# Nordheim's rule for the residual resistivity of a random alloy

A random substitutional alloy $A_{1-x}B_x$ has a residual resistivity

$$\rho_0(x)=C\,x(1-x),$$

where $x$ is the atomic fraction of $B$ and $C$ does not depend on $x$, provided the premises below hold. The derivation has four stages: split the alloy into a periodic crystal plus site fluctuations, average the squared scattering amplitude, turn it into a scattering rate, and turn the rate into a resistivity. The last section evaluates the rule for a model Ag–Au wiring metal.

## 1. Premises and conventions

The electron charge is $-e$ with $e>0$. SI units are used. The symbol $\Delta$ denotes a potential difference, $\delta_{ij}$ the Kronecker symbol and $\delta(E)$ the Dirac delta function.

1. **Lattice.** The alloy is a bulk fcc crystal with $N_s$ sites, volume $\Omega=N_s v_a$ and periodic boundary conditions. The limit $N_s\to\infty$ is taken at the end. Surfaces and grain boundaries are absent.
2. **Random occupation.** Each site holds $B$ with probability $x$ and $A$ with probability $1-x$, independently of all other sites.
3. **Short-ranged disorder.** There is one orbital $|i\rangle$ per site and per spin, and these orbitals are orthonormal. The site energy is $V_A$ or $V_B$. The hopping between sites is the same for both species.
4. **Same electron count.** Both species contribute the same number $z$ of conduction electrons per site, and $v_a$ does not depend on $x$.
5. **Weak scattering.** Transition rates are computed in the Born approximation, which means to first order in the amplitude and second order in the rate. The rates are averaged over the random configurations.
6. **Parabolic band.** The occupied states and those near the Fermi level have energy $\varepsilon_k=\hbar^2k^2/2m$ above the band bottom, with $m$ independent of $x$. No other states lie at the Fermi energy.
7. **Static disorder alone.** Lattice vibrations and electron–electron collisions are left out of the collision term. Spin is conserved in each scattering event.

## 2. The virtual crystal and what remains of the disorder

Let $c_i=1$ if site $i$ holds $B$ and $c_i=0$ if it holds $A$. With $\Delta=V_B-V_A$, the energy of site $i$ is

$$V_i=V_A+c_i\Delta .$$

The average of $c_i$ is $x$, so the average site energy is

$$\bar V=V_A+x\Delta=(1-x)V_A+xV_B .$$

A crystal with this energy on every site is called the virtual crystal. The Hamiltonian then splits into two parts:

$$H=H_0+W,\qquad H_0=K+\bar V,\qquad W=\sum_i w_i\,|i\rangle\langle i|,\qquad w_i=(c_i-x)\Delta .$$

Here $K$ is the hopping part. The zero of energy is chosen such that the lowest eigenvalue of $K$ is zero.

Since $K$ is periodic and has one orbital per site, its eigenstates are the Bloch states

$$|\mathbf k\rangle=\frac{1}{\sqrt{N_s}}\sum_i e^{i\mathbf k\cdot\mathbf R_i}|i\rangle ,$$

with $\mathbf k$ in the first Brillouin zone. They are also eigenstates of $H_0$, with energy $\bar V+\varepsilon_{\mathbf k}$. Changing the composition changes $\bar V$ and thereby shifts all levels by the same amount. The electron count per site is fixed by premise 4, so the Fermi energy $E_F$, measured from the band bottom, does not change with $x$.

The fluctuation $w_i$ takes two values:

| Occupant | Probability | $w_i$ |
|---|---|---|
| $A$ | $1-x$ | $-x\Delta$ |
| $B$ | $x$ | $(1-x)\Delta$ |

Its mean is $-(1-x)x\Delta+x(1-x)\Delta=0$. Its mean square is

$$\langle w_i^2\rangle=(1-x)x^2\Delta^2+x(1-x)^2\Delta^2=x(1-x)\Delta^2\,[x+(1-x)]=x(1-x)\Delta^2 .$$

For two different sites, independence gives $\langle w_iw_j\rangle=\langle w_i\rangle\langle w_j\rangle=0$. Both cases together read

$$\langle w_iw_j\rangle=x(1-x)\Delta^2\,\delta_{ij}. \tag{1}$$

The composition factor of Nordheim's rule is therefore the variance of a two-valued random variable. It vanishes for both pure crystals, where no site differs from the average.

## 3. The averaged squared matrix element

The amplitude for scattering from $\mathbf k$ to $\mathbf k'$ follows by inserting the Bloch states:

$$\langle\mathbf k'|W|\mathbf k\rangle=\frac{1}{N_s}\sum_i w_i\,e^{i(\mathbf k-\mathbf k')\cdot\mathbf R_i}.$$

Its squared magnitude is a double sum over sites:

$$|\langle\mathbf k'|W|\mathbf k\rangle|^2=\frac{1}{N_s^2}\sum_{i,j}w_iw_j\,e^{i(\mathbf k-\mathbf k')\cdot(\mathbf R_i-\mathbf R_j)} .$$

On averaging with (1), the terms with $i\neq j$ vanish. In each of the $N_s$ remaining terms the phase factor equals 1. Hence

$$\big\langle|\langle\mathbf k'|W|\mathbf k\rangle|^2\big\rangle=\frac{x(1-x)\Delta^2}{N_s}. \tag{2}$$

Two features of (2) matter later. The right-hand side contains neither $\mathbf k$ nor $\mathbf k'$, so an electron is scattered into every state of equal energy with the same probability. The factor $1/N_s$ will combine with a sum over $N_s$ final states to give a finite rate.

The average potential $\bar V$ itself does not scatter. A constant $V_0$ on every site contributes the amplitude

$$\frac{V_0}{N_s}\sum_i e^{i(\mathbf k-\mathbf k')\cdot\mathbf R_i}=V_0\,\delta_{\mathbf k\mathbf k'},$$

which shifts the energy of a Bloch state but connects no two different states. This is why the resistivity depends on the difference $\Delta$ and not on $V_A$ and $V_B$ separately.

## 4. The scattering rate

Fermi's golden rule gives the averaged transition rate between states of the same spin:

$$P_{\mathbf k'\mathbf k}=\frac{2\pi}{\hbar}\,\frac{x(1-x)\Delta^2}{N_s}\,\delta(\varepsilon_{\mathbf k'}-\varepsilon_{\mathbf k}).$$

The total rate out of a state of energy $\varepsilon$ is the sum over final states. Define the density of states per site and per spin,

$$N(\varepsilon)=\frac{1}{N_s}\sum_{\mathbf k'}\delta(\varepsilon-\varepsilon_{\mathbf k'}).$$

Then

$$\frac{1}{\tau(\varepsilon)}=\sum_{\mathbf k'}P_{\mathbf k'\mathbf k}=\frac{2\pi}{\hbar}\,x(1-x)\,N(\varepsilon)\,\Delta^2. \tag{3}$$

The normalisation of $N$ is part of the formula. Because spin is conserved, the final states of one spin direction are counted. If a density of states for both spins were inserted, the rate would come out twice too large.

The units are consistent: $N\Delta^2$ has the unit of energy, and division by $\hbar$ gives an inverse time.

For small $x$, equation (3) becomes $1/\tau=x\,(2\pi/\hbar)N\Delta^2$ to first order in $x$. The rate is then proportional to the number of $B$ atoms. For small $1-x$ the same expression holds with $1-x$ in place of $x$, and the $A$ atoms act as the impurities.

## 5. Why this rate also controls the current

Equation (3) is the rate at which an electron leaves its state. A resistivity needs the rate at which the current decays. The Boltzmann equation shows that the two agree here.

Let $f_{\mathbf k}$ be the occupation of a state and $\mathcal E$ a weak, uniform, static electric field. The field changes the wave vector at the rate $\dot{\mathbf k}=-e\boldsymbol{\mathcal E}/\hbar$. In the steady state, the drift term equals the collision term:

$$-\frac{e}{\hbar}\boldsymbol{\mathcal E}\cdot\nabla_{\mathbf k}f_{\mathbf k}=\sum_{\mathbf k'}\left[P_{\mathbf k\mathbf k'}f_{\mathbf k'}(1-f_{\mathbf k})-P_{\mathbf k'\mathbf k}f_{\mathbf k}(1-f_{\mathbf k'})\right].$$

The rates are symmetric, $P_{\mathbf k\mathbf k'}=P_{\mathbf k'\mathbf k}$, so the products $f_{\mathbf k}f_{\mathbf k'}$ cancel and the bracket becomes $P_{\mathbf k'\mathbf k}(f_{\mathbf k'}-f_{\mathbf k})$.

Write $f_{\mathbf k}=f_0(\varepsilon_{\mathbf k})+g_{\mathbf k}$, where $f_0$ is the Fermi function and $g_{\mathbf k}$ is linear in the field. The scattering is elastic, so $f_0$ drops out of the collision term. On the left, to first order in the field, $f_0$ alone is kept. With the velocity $\mathbf v_{\mathbf k}=\nabla_{\mathbf k}\varepsilon_{\mathbf k}/\hbar$ and $f_0'=df_0/d\varepsilon$,

$$-e\,\boldsymbol{\mathcal E}\cdot\mathbf v_{\mathbf k}\,f_0'(\varepsilon_{\mathbf k})=\sum_{\mathbf k'}P_{\mathbf k'\mathbf k}\,g_{\mathbf k'}-\frac{g_{\mathbf k}}{\tau(\varepsilon_{\mathbf k})}. \tag{4}$$

Try the solution

$$g_{\mathbf k}=e\,\tau(\varepsilon_{\mathbf k})\,f_0'(\varepsilon_{\mathbf k})\,\boldsymbol{\mathcal E}\cdot\mathbf v_{\mathbf k}.$$

The first sum in (4) describes electrons scattered into $\mathbf k$. Since $P_{\mathbf k'\mathbf k}$ depends on energy alone, this sum is proportional to the sum of $\mathbf v_{\mathbf k'}$ over a surface of constant energy. The band satisfies $\varepsilon_{-\mathbf k}=\varepsilon_{\mathbf k}$, hence $\mathbf v_{-\mathbf k}=-\mathbf v_{\mathbf k}$, and the velocities cancel in pairs. The sum is zero, and the last term of (4) reproduces the left-hand side. The trial function is a solution.

An electron thus loses its drift, on average, in a single collision. The current relaxes with the same $\tau$ that appears in (3), and no angular weighting factor is needed.

## 6. From the rate to the conductivity

The current density sums charge times velocity over both spins:

$$\mathbf j=-\frac{2e}{\Omega}\sum_{\mathbf k}\mathbf v_{\mathbf k}g_{\mathbf k}.$$

Take the field along $x_1$, a Cartesian direction. Inserting $g_{\mathbf k}$ gives $j_1=\sigma\mathcal E$ with

$$\sigma=\frac{2e^2}{\Omega}\sum_{\mathbf k}\tau(\varepsilon_{\mathbf k})\,v_{1}^2\,(-f_0').$$

For a spherical energy surface the average of $v_1^2$ is $v^2/3$. Using $\Omega=N_sv_a$ and the definition of $N(\varepsilon)$, the sum becomes an energy integral:

$$\sigma=\int_0^\infty S(\varepsilon)\,(-f_0')\,d\varepsilon,\qquad S(\varepsilon)=\frac{2e^2}{3v_a}\,N(\varepsilon)\,v^2(\varepsilon)\,\tau(\varepsilon). \tag{5}$$

At zero temperature $-f_0'=\delta(\varepsilon-E_F)$, so $\sigma_0=S(E_F)$.

**Density of states.** The wave-vector states of one spin have density $\Omega/(2\pi)^3$. The number per site with energy below $\varepsilon$ is therefore $v_ak^3/6\pi^2$, where $k=\sqrt{2m\varepsilon}/\hbar$. It grows as $\varepsilon^{3/2}$. At $\varepsilon=E_F$ it must equal $z/2$, because the $z$ electrons of a site are shared by two spins. Differentiation gives

$$N(E_F)=\frac32\cdot\frac{z/2}{E_F}=\frac{3z}{4E_F}. \tag{6}$$

**Drude form.** Let $n=z/v_a$ be the electron density and $v_F^2=2E_F/m$ the squared Fermi velocity. Inserting (6) into $\sigma_0=S(E_F)$ yields

$$\sigma_0=\frac{2e^2}{3v_a}\cdot\frac{3z}{4E_F}\cdot\frac{2E_F}{m}\,\tau=\frac{ne^2\tau}{m},\qquad \tau=\tau(E_F).$$

## 7. Nordheim's rule and its constant

The residual resistivity is $\rho_0=1/\sigma_0=m/(ne^2\tau)$. Inserting (3) gives

$$\boxed{\;\rho_0(x)=C\,x(1-x),\qquad C=\frac{2\pi m}{\hbar ne^2}\,N(E_F)\,\Delta^2\;} \tag{7}$$

A second form follows by substituting (3) directly into $S(E_F)$. The product $N\tau=\hbar/[2\pi x(1-x)\Delta^2]$ contains no density of states, so

$$C=\frac{3\pi v_a\Delta^2}{\hbar e^2v_F^2}. \tag{8}$$

The density of states cancels because it enters twice: more states at the Fermi level carry more current, and they also offer more final states for scattering. By equation (8), $C$ is constant across the composition range if $v_a$, $\Delta$ and $v_F$ are. Premises 3, 4 and 6 secure this.

Three consequences are useful for composition control.

- **Symmetry and maximum.** The replacement $x\to1-x$ leaves $\rho_0$ unchanged. The slope $C(1-2x)$ vanishes at $x=1/2$, where the maximum is $C/4$.
- **Composition error.** If the fraction changes from $x$ to $x+h$, the resistivity changes by
$$\rho_0(x+h)-\rho_0(x)=C\,[(1-2x)h-h^2].$$
At $x=1/2$ the linear term is absent.
- **Ratios.** The ratio of the residual resistivities of two compositions is $x_1(1-x_1)/[x_2(1-x_2)]$. It contains no material parameter.

## 8. The effect of a small finite temperature

The result (7) was evaluated at zero temperature. Equation (5) also gives the change caused by thermal smearing of the Fermi edge, with static disorder still the sole source of scattering.

Since $N\tau$ does not depend on energy and $v^2=2\varepsilon/m$, the integrand factor is linear: $S(\varepsilon)=\sigma_0\,\varepsilon/E_F$. Integration by parts gives

$$\frac{\sigma(T)}{\sigma_0}=\frac{1}{E_F}\int_0^\infty f_0\,d\varepsilon=\frac{k_BT}{E_F}\ln\!\left(1+e^{\mu/k_BT}\right).$$

For $\mu\gg k_BT$ this equals $\mu/E_F$ up to a term of order $e^{-\mu/k_BT}$. The parabola has been continued to high energies here, where $f_0$ is exponentially small.

The chemical potential $\mu$ follows from the fixed electron density. With a density of states proportional to $\varepsilon^{1/2}$, the Sommerfeld expansion reads

$$\mu^{3/2}\left[1+\frac{\pi^2}{8}\left(\frac{k_BT}{\mu}\right)^2\right]=E_F^{3/2},$$

to second order in $T$. Solving to the same order gives $\mu=E_F[1-(\pi^2/12)(k_BT/E_F)^2]$. Therefore

$$\frac{\rho(T)}{\rho_0}-1=\frac{\pi^2}{12}\left(\frac{k_BT}{E_F}\right)^2. \tag{9}$$

## 9. Numerical illustration: a model Ag–Au wiring metal

Consider Ag$_{1-x}$Au$_x$ at 4 K, with $x$ the gold fraction, running from pure silver to pure gold. The alloy is treated as a model system that obeys all premises above. Its parameters are assumed: one conduction electron per site ($z=1$), the free-electron mass for $m$, a common fcc lattice parameter $a=$ 0.41 nm, and a site-energy difference $|\Delta|=$ 0.7 eV. The resistivities below belong to this model.

**Step 1: electron density and Fermi level.** An fcc cell holds four sites, so $v_a=a^3/4$ and $n=4/a^3=$ 5.80 × 10²² cm$^{-3}$. Filling the Fermi sphere with two spins per wave vector gives $k_F=(3\pi^2n)^{1/3}=$ 12.0 nm$^{-1}$. The nearest face of the fcc Brillouin zone lies at $\sqrt3\,\pi/a=$ 13.3 nm$^{-1}$, so the sphere fits inside the zone. The Fermi energy is $E_F=$ 5.47 eV and the Fermi velocity is $v_F=\hbar k_F/m=$ 1.39 × 10⁶ m/s.

**Step 2: density of states.** Equation (6) gives $N(E_F)=$ 0.137 eV$^{-1}$ per site and spin.

**Step 3: scattering time at the midpoint.** For $x=1/2$, equation (3) gives $\tau=$ 6.23 fs. The associated energy width is $\hbar/\tau=$ 0.106 eV, less than one twentieth of $E_F$. The ratio $|\Delta|/E_F$ is 0.128.

**Step 4: Nordheim constant.** Equation (8) gives $C=$ 392 nΩ m.

**Step 5: full composition range.** The table lists $\rho_0=Cx(1-x)$ and the mean free path $\ell=v_F\tau$.

| Gold fraction $x$ | $\rho_0$ (nΩ m) | $\ell$ (nm) |
|---|---|---|
| 0 | 0 | unbounded |
| 1/8 | 42.9 | 19.8 |
| 1/4 | 73.6 | 11.5 |
| 1/2 | 98.1 | 8.64 |
| 3/4 | 73.6 | 11.5 |
| 7/8 | 42.9 | 19.8 |
| 1 | 0 | unbounded |

**Step 6: temperature.** At 4 K, equation (9) gives a relative change of 3.3 × 10⁻⁹. The zero-temperature values in the table therefore stand to the digits shown.

**Step 7: composition tolerance.** Suppose the gold fraction exceeds its target by $h=$ 0.01. At a target of $x=1/4$ the resistivity rises by 1.92 nΩ m. At $x=1/2$ it falls by 0.0392 nΩ m. In this model, the alloy with the highest residual resistivity is also the one least sensitive to a small composition error.

The residual resistivity $\rho_0=Cx(1-x)$ is plotted against the gold fraction for the assumed $|\Delta|=$ 0.7 eV and for two smaller site-energy differences, with $z=1$, the free-electron mass and $a=$ 0.41 nm held fixed. Each curve is symmetric about $x=1/2$, where it is flat and has its maximum. A smaller $|\Delta|$ lowers the whole curve in proportion to $\Delta^2$ and leaves the position of the maximum unchanged.

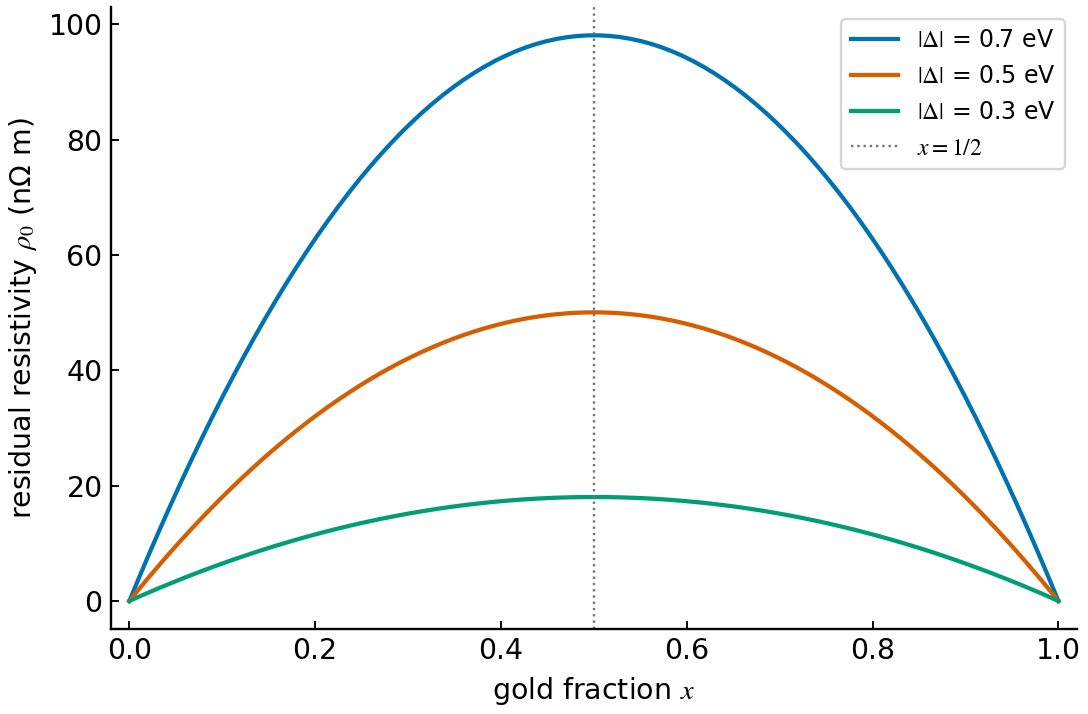

